Dear colleague,

The thermal noise of your niobium resonator can be computed as the vacuum noise of two modes, one physical and one auxiliary, mixed by a Bogoliubov rotation. I derive this below as a problem with your numbers.

## The problem

Your resonator has the frequency $f$ = 5 GHz and is held at $T$ = 100 mK. I model it as a single lossless $LC$ mode in thermal equilibrium, with an assumed characteristic impedance $Z=\sqrt{L/C}$ = 50 Ω. No property of niobium enters, and the capacitance and voltages below are those of this model. The constants are $h=2\pi\hbar$ = 6.626 × 10⁻³⁴ J s and $k_B$ = 1.381 × 10⁻²³ J/K.

Put $\omega=2\pi f=1/\sqrt{LC}$, $\varepsilon=\hbar\omega$ and $\beta=1/k_BT$. With $[a,a^\dagger]=1$, write the capacitor voltage and the inductor flux as

$$V=V_0(a+a^\dagger),\qquad \Phi=\frac{iV_0}{\omega}(a-a^\dagger),\qquad V_0=\sqrt{\frac{\varepsilon}{2C}}.$$

Then $[\Phi,CV]=i\hbar$, and the energy $CV^2/2+\Phi^2/2L$ equals $\varepsilon(a^\dagger a+\tfrac12)$. I drop the constant, so that the Hamiltonian and the Gibbs state are

$$H=\varepsilon\,a^\dagger a,\qquad \rho=(1-e^{-\beta\varepsilon})\sum_{n=0}^\infty e^{-n\beta\varepsilon}\,|n\rangle\langle n|.$$

Add an auxiliary "tilde" copy of the mode, with $[b,b^\dagger]=1$ and $\tilde H=\varepsilon\,b^\dagger b$, whose operators commute with $a$ and $a^\dagger$. For real $\theta\ge 0$ define the thermofield double

$$|0(\beta)\rangle=U|0,0\rangle,\qquad U=e^{\theta G},\qquad G=a^\dagger b^\dagger-ba .$$

1. Show that this state is the vacuum of two rotated modes and is annihilated by $H-\tilde H$.
2. Find the $\theta$ for which $\mathrm{Tr}(\rho A)=\langle 0(\beta)|A|0(\beta)\rangle$ for operators $A$ of the resonator.
3. Find the mean photon number and the rms voltage.
4. Find the voltage noise spectrum, and recover $T$ from it.
5. Repeat the construction for a model fermionic level, assumed to lie the same energy $\varepsilon$ above its chemical potential, at the same temperature.

## The solution

### 1. The rotated vacuum

Since $G^\dagger=-G$, the operator $U$ is unitary and the state is normalised. Define $a_\theta=UaU^\dagger$ and $b_\theta=UbU^\dagger$, which obey the same commutation rules as $a$ and $b$. The commutators $[G,a]=-b^\dagger$ and $[G,b^\dagger]=-a$ give

$$\frac{da_\theta}{d\theta}=-b_\theta^\dagger,\qquad \frac{db_\theta^\dagger}{d\theta}=-a_\theta .$$

The solution that starts from $a$ and $b^\dagger$ at $\theta=0$ is the Bogoliubov rotation

$$a_\theta=a\cosh\theta-b^\dagger\sinh\theta,\qquad b_\theta=b\cosh\theta-a^\dagger\sinh\theta. \tag{1}$$

We have $a_\theta|0(\beta)\rangle=Ua|0,0\rangle=0$, and likewise for $b_\theta$. The thermofield double is therefore the vacuum of the rotated modes.

Each term of $G$ changes both occupation numbers by the same amount, so $G$ commutes with $H-\tilde H=\varepsilon(a^\dagger a-b^\dagger b)$. Hence

$$(H-\tilde H)|0(\beta)\rangle=U(H-\tilde H)|0,0\rangle=0. \tag{2}$$

### 2. The angle

By (2) the two occupation numbers are equal, so the state has the form $\sum_n u_n|n,n\rangle$. Insert this in $a_\theta|0(\beta)\rangle=0$ and collect the coefficient of $|n,n+1\rangle$:

$$\sqrt{n+1}\,\left(u_{n+1}\cosh\theta-u_n\sinh\theta\right)=0 .$$

Thus $u_n=u_0\tanh^n\theta$, and normalisation gives $|u_0|=1/\cosh\theta$. The amplitude $u_0$ is real because $G$ has real matrix elements, and it is positive by continuity from $u_0=1$ at $\theta=0$. Therefore

$$|0(\beta)\rangle=\frac{1}{\cosh\theta}\sum_{n=0}^\infty\tanh^n\theta\;|n,n\rangle .$$

Let $A$ act on the resonator alone and have an absolutely convergent thermal average. The orthogonality of the tilde states removes the off-diagonal elements of $A$, leaving

$$\langle 0(\beta)|A|0(\beta)\rangle=(1-\tanh^2\theta)\sum_{n=0}^\infty\tanh^{2n}\theta\;\langle n|A|n\rangle .$$

These weights are those of $\rho$ when

$$\boxed{\tanh\theta=e^{-\beta\varepsilon/2}} \tag{3}$$

which has one finite solution for each $\beta\varepsilon>0$. With this angle the vacuum expectation value equals $\mathrm{Tr}(\rho A)$, and I write $\langle A\rangle$ for both.

For your resonator, $\varepsilon=hf$ = 3.31 × 10⁻²⁴ J and $k_BT$ = 1.38 × 10⁻²⁴ J. Their ratio is $\beta\varepsilon$ = 2.40, so $\tanh\theta$ = 0.301 and **$\theta$ = 0.311**. The probabilities $u_n^2$ of finding zero, one and two photons are 0.909, 0.0825 and 0.00749.

### 3. Photon number and voltage

The inverse of (1) gives

$$a=a_\theta\cosh\theta+b_\theta^\dagger\sinh\theta .$$

In the rotated vacuum, the products of two rotated operators have zero mean, except for $\langle a_\theta a_\theta^\dagger\rangle=\langle b_\theta b_\theta^\dagger\rangle=1$. It follows that

$$\langle a^\dagger a\rangle=\sinh^2\theta,\qquad \langle aa^\dagger\rangle=\cosh^2\theta,\qquad \langle aa\rangle=\langle a^\dagger a^\dagger\rangle=0. \tag{4}$$

With (3), the first of these is the Bose distribution:

$$\bar n=\sinh^2\theta=\frac{\tanh^2\theta}{1-\tanh^2\theta}=\frac{1}{e^{\beta\varepsilon}-1}.$$

Your mode holds on average **$\bar n$ = 0.0998** photons.

The mean voltage vanishes because $V$ is linear in the rotated operators. Its variance follows from (4):

$$\langle V^2\rangle=V_0^2(\cosh^2\theta+\sinh^2\theta)=V_0^2\cosh2\theta=\frac{\varepsilon}{2C}\coth\frac{\beta\varepsilon}{2}. \tag{5}$$

The assumed impedance gives $C=1/\omega Z$ = 0.637 pF. Since a joule per farad is a volt squared, the zero-point amplitude is a voltage, $V_0$ = 1.61 μV. With $\cosh2\theta$ = 1.20 we obtain

**$V_{\rm rms}=V_0\sqrt{\cosh 2\theta}$ = 1.77 μV,**

which lies 9.53 % above the zero-point value.

If you express this variance as a noise temperature through $C\langle V^2\rangle=k_BT_N$, equation (5) gives $T_N=(\varepsilon/2k_B)\coth(\beta\varepsilon/2)$ = 144 mK, independent of $Z$. This exceeds $T$, and 120 mK of it is the zero-point term $\varepsilon/2k_B$.

Is the noise of your resonator closer to the zero-point limit or to the classical one? The plot shows $T_N$ against $T$ at fixed $f$ = 5 GHz: it levels off at $\varepsilon/2k_B$ on cooling and approaches the classical line $T_N=T$ from above on heating. The two limits cross at $T$ = 120 mK, so at 100 mK your resonator lies just on the zero-point side of the crossover, where either limit alone underestimates the noise.

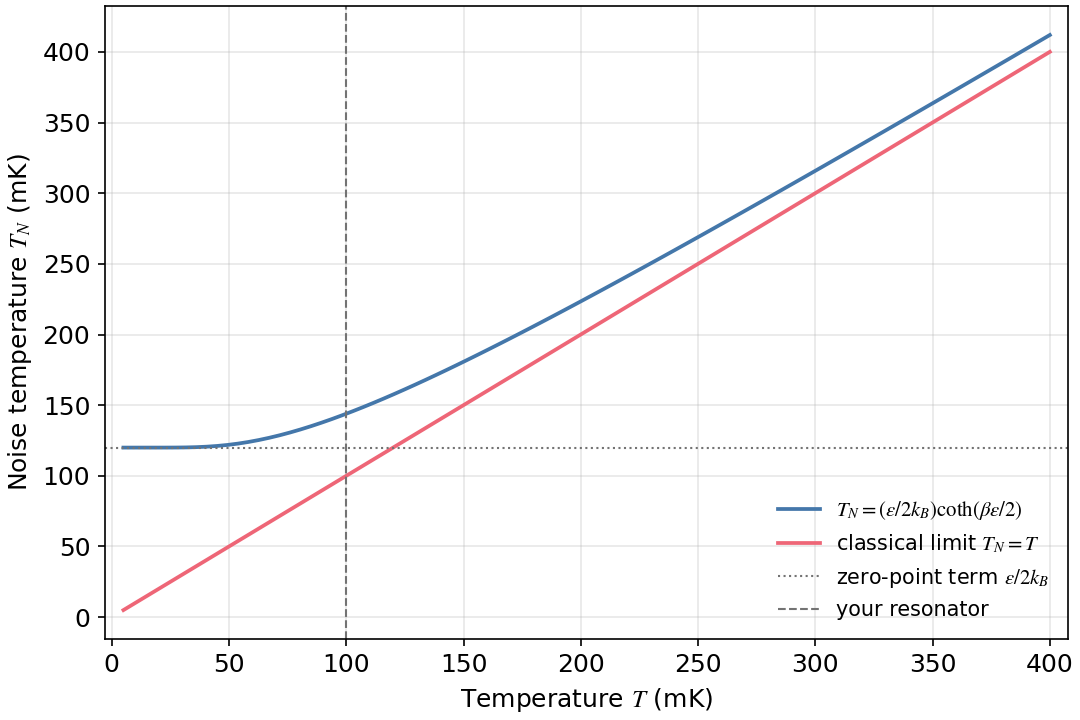

### 4. The spectrum

Let $H-\tilde H$ generate the time evolution of the doubled system. By (2) the thermofield double is then stationary. Because $\tilde H$ commutes with $a$, the resonator operators keep their physical evolution, $a(t)=ae^{-i\omega t}$. Equation (4) then gives

$$\langle V(t)V(0)\rangle=V_0^2\left(\cosh^2\theta\;e^{-i\omega t}+\sinh^2\theta\;e^{i\omega t}\right).$$

I define the unsymmetrised, two-sided spectrum as $S(\omega')=\int_{-\infty}^{\infty}dt\,e^{i\omega't}\langle V(t)V(0)\rangle$. It consists of two lines:

$$S(\omega')=2\pi V_0^2\left[\cosh^2\theta\;\delta(\omega'-\omega)+\sinh^2\theta\;\delta(\omega'+\omega)\right].$$

The line at $+\omega$ comes from $\langle aa^\dagger\rangle$, in which the resonator first gains a photon. The line at $-\omega$ comes from $\langle a^\dagger a\rangle$, in which it first loses one. Integrated with the measure $d\omega'/2\pi$, their weights are 2.86 (μV)² and 0.260 (μV)², and their sum is the variance (5).

The ratio of the second weight to the first is $r=\tanh^2\theta=e^{-\beta\varepsilon}$ = 0.0908. The impedance cancels, so you can recover the temperature from this ratio and the frequency:

$$T=\frac{hf}{k_B\ln(1/r)} .$$

### 5. The fermionic level

Call the level $c$ and its tilde copy $d$, with $\{c,c^\dagger\}=\{d,d^\dagger\}=1$ and all other anticommutators zero, including those between the two copies. Measure energies from the chemical potential, so that $H=\varepsilon c^\dagger c$ and $\tilde H=\varepsilon d^\dagger d$. Take $G=c^\dagger d^\dagger-dc$, call the angle $\varphi$, and fix the sign of the pair state by $|1,1\rangle=c^\dagger d^\dagger|0,0\rangle$.

Then $G|0,0\rangle=|1,1\rangle$ and $G|1,1\rangle=-|0,0\rangle$. On these two states $G^2=-1$, and the exponential series sums to

$$|0(\beta)\rangle=e^{\varphi G}|0,0\rangle=\cos\varphi\,|0,0\rangle+\sin\varphi\,|1,1\rangle .$$

Both terms have equal occupations, so $H-\tilde H$ annihilates this state too. The commutators are now $[G,c]=-d^\dagger$ and $[G,d^\dagger]=+c$. The changed sign makes the rotation circular, and the state is the vacuum of

$$c_\varphi=c\cos\varphi-d^\dagger\sin\varphi,\qquad d_\varphi=d\cos\varphi+c^\dagger\sin\varphi .$$

Every operator of the level is a linear combination of $1$, $c$, $c^\dagger$ and $c^\dagger c$. Their expectation values in this state are $1$, $0$, $0$ and $\sin^2\varphi$, while their Gibbs averages are $1$, $0$, $0$ and $1/(e^{\beta\varepsilon}+1)$. With $0\le\varphi<\pi/2$, the two sets agree when

$$\boxed{\tan\varphi=e^{-\beta\varepsilon/2}}\qquad\text{so that}\qquad \bar n_F=\sin^2\varphi=\frac{1}{e^{\beta\varepsilon}+1}.$$

At the energy and temperature of your resonator, this gives **$\varphi$ = 0.293 rad** and **$\bar n_F$ = 0.0832**, below the photon number $\bar n$ = 0.0998.